Misapplying the 1/2 limit: a Bell analyser with ancilla photons

The attempt worked below is wrong: it applies a bound for vacuum ancillas to an analyser fed with extra photons.

Premises

Two signal photons enter ports a and b, each in an early (0) or late (1) time bin. A port letter with a bin subscript is a creation operator, and polynomials in these act on the vacuum. A term with coefficient C and powers n, m, … gives its count pattern with probability |C|² n! m! ⋯.

Assume identical spectra and polarisations, stable phases and lossless optics. The detectors resolve time bin and photon number, have no dark counts, and have unit efficiency until the last section. The four equiprobable Bell states are

Ψ± = (a₀b₁ ± a₁b₀)/√2,  Φ± = (a₀b₀ ± a₁b₁)/√2.

A balanced splitter (a, b) → (c, d) substitutes a → (c + d)/√2 and b → (c − d)/√2 in each bin t. With Aₜ = cₜ² − dₜ²,

Ψ+ → (c₀c₁ − d₀d₁)/√2,
Ψ− → (d₀c₁ − c₀d₁)/√2,
Φ± → (A₀ ± A₁)/√8.

The plain analyser counts photons at c and d. Different bins at the same port identify Ψ+; different bins at different ports identify Ψ−. Since Φ+ and Φ− give the same counts, the success probability is P = 1/2.

This reaches the Calsamiglia–Lütkenhaus bound: error-free identification has P ≤ 1/2 when the two photons occupy these four modes, the optics is passive and linear, all other inputs are vacuum, and the outputs are photon counted.

The extended analyser adds an independent ancilla pair in the state Φ+. Its own splitter turns that pair into (B₀ + B₁)/√8, with Bₜ = fₜ² − gₜ². Two further splitters, (c, f) → (p, q) and (d, g) → (r, s), feed four detectors. We want its P.

The wrong attempt

Step 1. The ancilla adds zero or two photons to the total early count n₀, so n₀ is odd for Ψ± and even for Φ±. It also adds zero or two photons to p and q together, so their joint count is even for Ψ+ and odd for Ψ−. Both states are identified, giving P ≥ 1/2.

Step 2. The added splitters are passive and the ancilla carries no information about the signal, so the bound applies: P ≤ 1/2.

Step 3 (wrong answer). Hence P = 1/2, and no count pattern identifies Φ+ or Φ−.

The symptom

Look at events with all four photons in detector p. Setting q, r and s to zero turns both Aₜ and Bₜ into pₜ²/2, so Φ± yields

(p₀² ± p₁²)(p₀² + p₁²)/32.

For Φ+ the term p₀²p₁² has coefficient 1/16 and probability 2!·2!/16² = 1/64. For Φ− it cancels, and Ψ± cannot produce it because n₀ = 2 is even. This pattern identifies Φ+, contradicting Step 3.

The faulty line

Step 2 replaces the premise "all other inputs are vacuum" with "all other inputs are independent of the signal". Independent photons still interfere. Two early and two late photons can arise from an early signal with a late ancilla, or from the reverse. These amplitudes add with the sign that separates Φ+ from Φ−.

Squeezers likewise violate the passive premise, and hyperentanglement (entanglement in a further degree of freedom) violates the four-mode premise.

The mended derivation

Step 1 stands. For Φ± the four-photon state is

(A₀B₀ ± A₁B₁)/8 + (A₀B₁ ± A₁B₀)/8.

The first part has n₀ = 4 or 0. Its counts do not depend on the sign, so these events fail. The second part has n₀ = 2. The last two splitters give Aₜ = Sₜ + Dₜ and Bₜ = Sₜ − Dₜ, where

Sₜ = (pₜ² + qₜ² − rₜ² − sₜ²)/2,  Dₜ = pₜqₜ − rₜsₜ.

The second part therefore becomes

(S₀S₁ − D₀D₁)/4 for Φ+,
(D₀S₁ − S₀D₁)/4 for Φ−.

Each term of Sₜ puts zero or two photons into q and s together, and each term of Dₜ puts one. That joint count is thus even for Φ+ and odd for Φ−, which identifies the state.

Sₜ and Dₜ share no term and each has squared norm 2. Each line above therefore has probability (4 + 4)/16 = 1/2. Averaging over Ψ+, Ψ−, Φ+ and Φ−,

P = (1 + 1 + 1/2 + 1/2)/4 = 3/4.

Size of the error in time-bin swapping

Take a model silica-fibre link at 1550 nm. Two sources each emit one Φ+ pair per cycle at an assumed clock rate ν = 100 MHz. Each keeps one photon without loss and sends the other through L = 50 km of fibre with an assumed attenuation γ = 0.2 dB/km. The transmission per arm is T = 10^(−γL/10) = 0.100.

The two pairs together equal (1/2) Σ β(kept) β(sent), summed over the four Bell states β. The sent states are therefore equiprobable, and identifying one heralds the same state of the kept photons.

Assume one lossless local ancilla pair per cycle and a detector efficiency η = 0.9. A herald requires all photons to be counted, so the swapping rate is νT²η²/2 for the plain analyser and νT²η⁴P for the extended one:

Plain analyser: 405 kHz
Extended analyser, wrong P = 1/2: 328 kHz
Extended analyser, correct P = 3/4: 492 kHz

The slip loses 164 kHz, one third of the model's correct rate. It also reverses the design choice, predicting that the ancilla lowers the rate by 19 % when it raises it by 21.5 %. The correct ratio of extended to plain rate is 3η²/2, so the ancilla raises the rate when η > √(2/3) = 0.816.

The detector efficiency η is varied in the plot of the three swapping rates, with ν = 100 MHz and T = 0.100 held fixed. The correct curve for the extended analyser crosses that of the plain analyser at η = 0.816 and reaches 3/2 times the plain rate at η = 1. The wrong curve stays below the plain one and meets it only at η = 1, so the slip hides the whole range in which the ancilla helps.

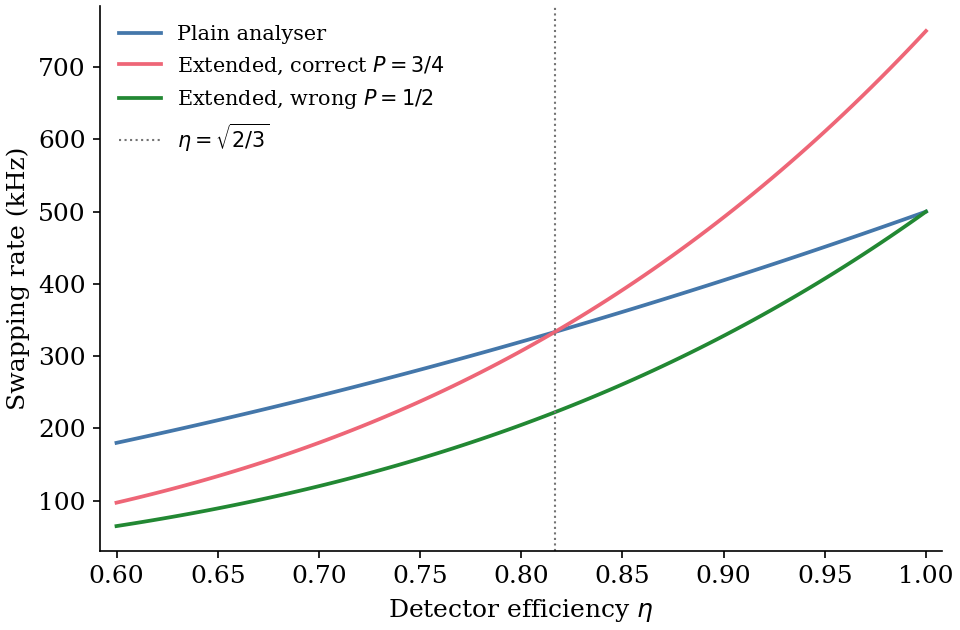

